# Read stability of a four-transistor SRAM cell with resistor loads

**Cell.** Storage nodes at voltages $x$ and $y$. Driver D1 pulls $x$ to ground, driver D2 pulls $y$ to ground. Each node has an access transistor to its bitline. Bitlines and wordline are at $V_{DD}$.

**Premises.**

- All four transistors are n-channel square-law devices with one constant threshold $V_T>0$: zero current in cut-off, no channel-length modulation, no body effect.
- Current factors are $\beta_d$ (drivers) and $\beta_a$ (access). The cell ratio is $r=\beta_d/\beta_a\ge 1$.
- The load current is set to zero in the current balances. Node voltages lie between 0 and $V_{DD}$.

**Abbreviations.** $s=\sqrt r$, $\;U=V_{DD}-V_T>0$, $\;q=\sqrt{1+r+2r^{3/2}}$.

**Noise convention.** Two equal dc sources $V_n\ge 0$ sit in series with the driver gates and oppose the datum "$x$ high". The gate of D1 is at $y+V_n$, that of D2 at $x-V_n$. The static noise margin (SNM) is the largest $V_n$ for which an equilibrium exists with D1 cut off or saturated.

## Problem 1. Transfer curve of a half cell

A driver has gate overdrive $u$ (gate voltage minus $V_T$). Find the relation between $u$ and its node voltage $y$.

**Solution.** The access transistor has gate and drain at $V_{DD}$, so it is saturated when it conducts. Its current is $\tfrac12\beta_a(U-y)^2$ for $y<U$ and zero otherwise.

*Driver saturated* ($0<u\le y$):

$$r u^2=(U-y)^2\quad\Rightarrow\quad y=U-su .$$

This is the straight sloping part, with slope $-s$.

*Driver in the triode region* ($y\le u$):

$$r(2uy-y^2)=(U-y)^2\quad\Rightarrow\quad u(y)=\frac12\left[\frac{U^2}{ry}-\frac{2U}{r}+\frac{1+r}{r}\,y\right].$$

*Join.* Setting $u=y$ in either relation gives $y=U/(1+s)$. There $du/dy=-1/s$ on both sides, so the curve has no kink.

*Driver cut off* ($u\le 0$): the balance holds for any node voltage from $U$ to $V_{DD}$.

On the triode part $du/dy<0$, because $y\le U/(1+s)<U/\sqrt{1+r}$. Hence a larger overdrive gives a lower node voltage.

## Problem 2. One equation for the noisy cell

Let D1 be saturated and D2 be in the triode region. Eliminate $x$.

**Solution.** Write $w=y+V_n-V_T$ for the overdrive of D1. By Problem 1,

$$x=U-s\,(y+V_n-V_T).$$

The overdrive of D2 is $u(y)=x-V_n-V_T$. Inserting $x$ and collecting $V_n$:

$$(1+s)V_n=F(y),\qquad F(y)=U+(s-1)V_T-sy-u(y).$$

Each $y$ thus belongs to one noise amplitude. The largest amplitude with such an equilibrium is the maximum of $F/(1+s)$.

## Problem 3. The tangency point

Maximise $F$ over $y$, and interpret the maximum.

**Solution.** Insert $u(y)$ and use $2rs+r+1=q^2$:

$$sy+u(y)=\frac{q^2}{2r}\,y+\frac{U^2}{2ry}-\frac Ur .$$

The right side is strictly convex for $y>0$. Its derivative vanishes at

$$y^*=\frac Uq .$$

The first two terms are then equal, and their sum is $qU/r$. Therefore

$$F(y^*)=(s-1)V_T+\frac Ur\,(1+r-q).$$

*Tangency.* $F'(y^*)=0$ means $du/dy=-s$. In the $(x,y)$ plane the curve of D2 then has slope $dy/dx=-1/s$. The line of D1, $x=U-sw$, has the same slope. The curves touch, and the contact lies on the straight sloping part of D1's characteristic.

*Stability.* Let each node have a positive capacitance to a fixed potential. The linearised node equations have the matrix signs

$$\begin{pmatrix}-&-\\-&-\end{pmatrix},$$

so the trace is negative. The equilibrium is stable when the determinant is positive, that is, when the loop gain $s/|du/dy|$ is below 1. Since $|du/dy|$ falls as $y$ rises, equilibria with $y<y^*$ are stable and triode equilibria with $y>y^*$ are unstable. At $y^*$ the two merge.

## Problem 4. The closed formula

Write the candidate margin, and show its sign and its value at $r=1$.

**Solution.** Dividing $F(y^*)$ by $1+s$:

$$\boxed{\mathrm{SNM}=\frac{(\sqrt r-1)V_T+\dfrac{V_{DD}-V_T}{r}\left[1+r-\sqrt{1+r+2r^{3/2}}\right]}{1+\sqrt r}}$$

To read the sign, use

$$(1+r)^2-q^2=r(s-1)^2\quad\Rightarrow\quad 1+r-q=\frac{r(s-1)^2}{1+r+q}.$$

The formula factorises:

$$\mathrm{SNM}=\frac{s-1}{s+1}\left[V_T+\frac{(s-1)\,U}{1+r+q}\right].$$

It is positive for $r>1$ and zero at $r=1$. Problems 5 and 6 establish when this candidate is the margin.

## Problem 5. Are the assumed regions consistent?

Assume $w^*=y^*+\mathrm{SNM}-V_T>0$. Show that for $r>1$ D2 is in the triode region and D1 is saturated at tangency. Show also that a saturated D2 allows no larger $V_n$.

**Solution.** *D2.* The triode region requires $y^*<U/(1+s)$, that is, $q>1+s$. Indeed

$$q^2-(1+s)^2=2s(r-1)>0 .$$

*D1.* Saturation requires $w^*\le x^*=U-sw^*$, that is, $(1+s)w^*\le U$. From the formula,

$$(1+s)w^*=U\left[\frac{1+s}{q}+\frac{1+r-q}{r}\right]-2V_T .$$

The bracket is below 1, because

$$1-\left[\frac{1+s}{q}+\frac{1+r-q}{r}\right]=\frac{1+rs-q}{rq},\qquad (1+rs)^2-q^2=r^3-r>0 .$$

*Saturated D2.* For $U/(1+s)\le y<U$ the overdrive is $u=(U-y)/s$. Then $F$ has slope $-(s-1/s)<0$ and joins the triode branch continuously. It stays below $F(y^*)$.

## Problem 6. Equilibria with a driver cut off

Bound $V_n$ for the remaining equilibria, and state the condition for the boxed formula.

**Solution.** *D1 cut off.* Then $y+V_n\le V_T$. Since $x\le V_{DD}$, the overdrive of D2 is at most $U-V_n\le U$. By Problem 1, $y$ is at least the value $y_0$ that belongs to $u=U$:

$$r(2Uy_0-y_0^2)=(U-y_0)^2\quad\Rightarrow\quad y_0=U\left[1-\sqrt{\frac{r}{1+r}}\right]=\frac{U}{1+r+\sqrt{r(1+r)}} .$$

Hence $V_n\le V_T-y_0$.

*D2 cut off, D1 saturated.* Then $y\ge U$ and $w\le U/(1+s)$, so

$$V_n=w+V_T-y\le V_T-\frac{sU}{1+s}\le V_T-y_0 .$$

The last step uses $y_0<U/(1+s)\le sU/(1+s)$.

*Condition.* For $r>1$ the boxed formula is the margin if

$$\mathrm{SNM}>V_T-y_0 .$$

This condition also supplies the assumption of Problem 5. Problem 4 gives $q\le 1+r$, so $y^*=U/q>y_0$, and therefore $w^*=y^*+\mathrm{SNM}-V_T>0$.

*Limit $r=1$.* If $V_T<y_0=U/(2+\sqrt2)$, cut-off equilibria admit no $V_n\ge0$. The conducting ones admit at most $V_n=0$, which is reached at $y=U/2$. The margin is zero.

## Problem 7. A polysilicon-resistor-load cell

Take $V_{DD}=$ 5 V, $V_T=$ 0.8 V and $r=$ 3. Find the margin, check the conditions, and find how it responds to the two voltages.

**Solution.** *Margin.* Here $U=$ 4.20 V and $q=$ 3.794. The two terms of the boxed formula, each divided by $1+s$, are

- threshold term: 214 mV,
- overdrive term: 106 mV.

Their sum is

$$\mathrm{SNM}=\text{threshold term}+\text{overdrive term},$$

which equals **320 mV**.

*Operating point at tangency.*

| Quantity | Value (V) |
|---|---|
| low node $y^*$ | 1.11 |
| high node $x^*$ | 3.11 |
| overdrive of D1, $w^*$ | 0.627 |
| overdrive of D2, $u^*$ | 1.99 |

D1 is saturated because $0<w^*<x^*$. D2 is in the triode region because $y^*<u^*$.

*Cut-off bound.* $V_T-y_0=$ 237 mV, which is below the SNM. The condition of Problem 6 holds.

*Load current.* Assume a load resistance of 10 GΩ and an access factor $\beta_a=$ 50 µA/V². A load carries at most $V_{DD}/R$. The smaller access current at tangency is that of the high node, $\tfrac12\beta_a(U-x^*)^2$. The ratio of the two is 1.7 × 10⁻⁵ in this model.

*Cell ratio.* At the same voltages:

| $r$ | SNM (mV) | $V_T-y_0$ (mV) |
|---|---|---|
| 2 | 187 | 29.3 |
| 3 | 320 | 237 |
| 4 | 413 | 357 |

The condition holds in each row. At $r=1$ these voltages satisfy $V_T<U/(2+\sqrt2)$, so the margin there is zero.

The plot below shows the SNM and the cut-off bound $V_T-y_0$ against the cell ratio, at fixed $V_{DD}=$ 5 V and $V_T=$ 0.8 V. The margin rises from zero at $r=1$, with a smaller gain for each further step in $r$, and it stays above the bound over the whole range shown. Where the bound is negative, equilibria with a driver cut off admit no $V_n\ge0$.

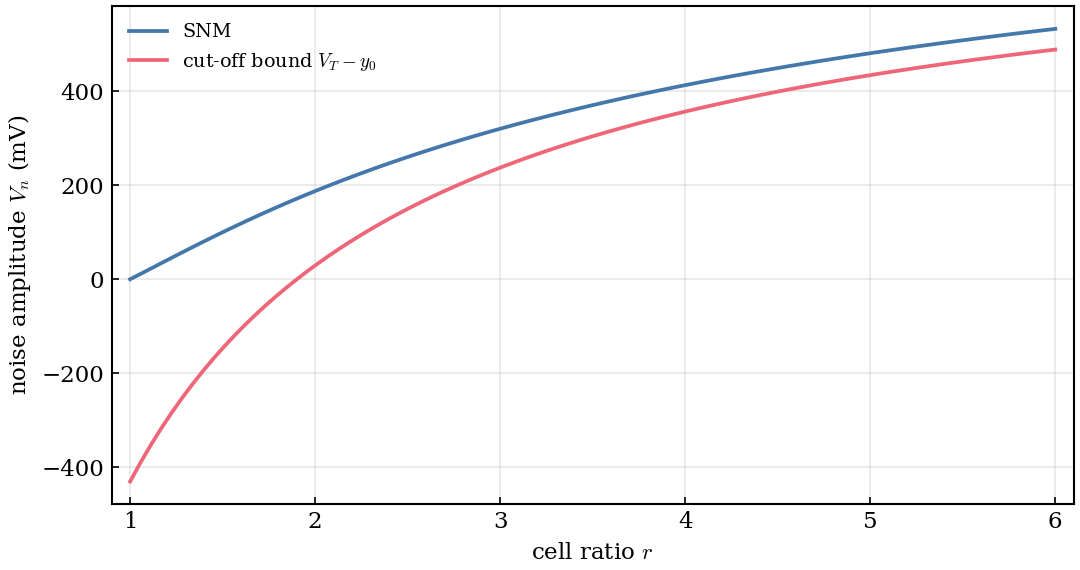

*Supply and threshold.* The formula is linear in both voltages:

$$\frac{\partial\,\mathrm{SNM}}{\partial V_{DD}}=\frac{1+r-q}{r(1+s)},\qquad
\frac{\partial\,\mathrm{SNM}}{\partial V_T}=\frac{1}{1+s}\left[s-1-\frac{1+r-q}{r}\right].$$

At $r=$ 3 they are 25.2 mV per volt of supply and 243 mV per volt of threshold. While the condition of Problem 6 holds, a rise of the common threshold therefore adds more margin than an equal rise of the supply.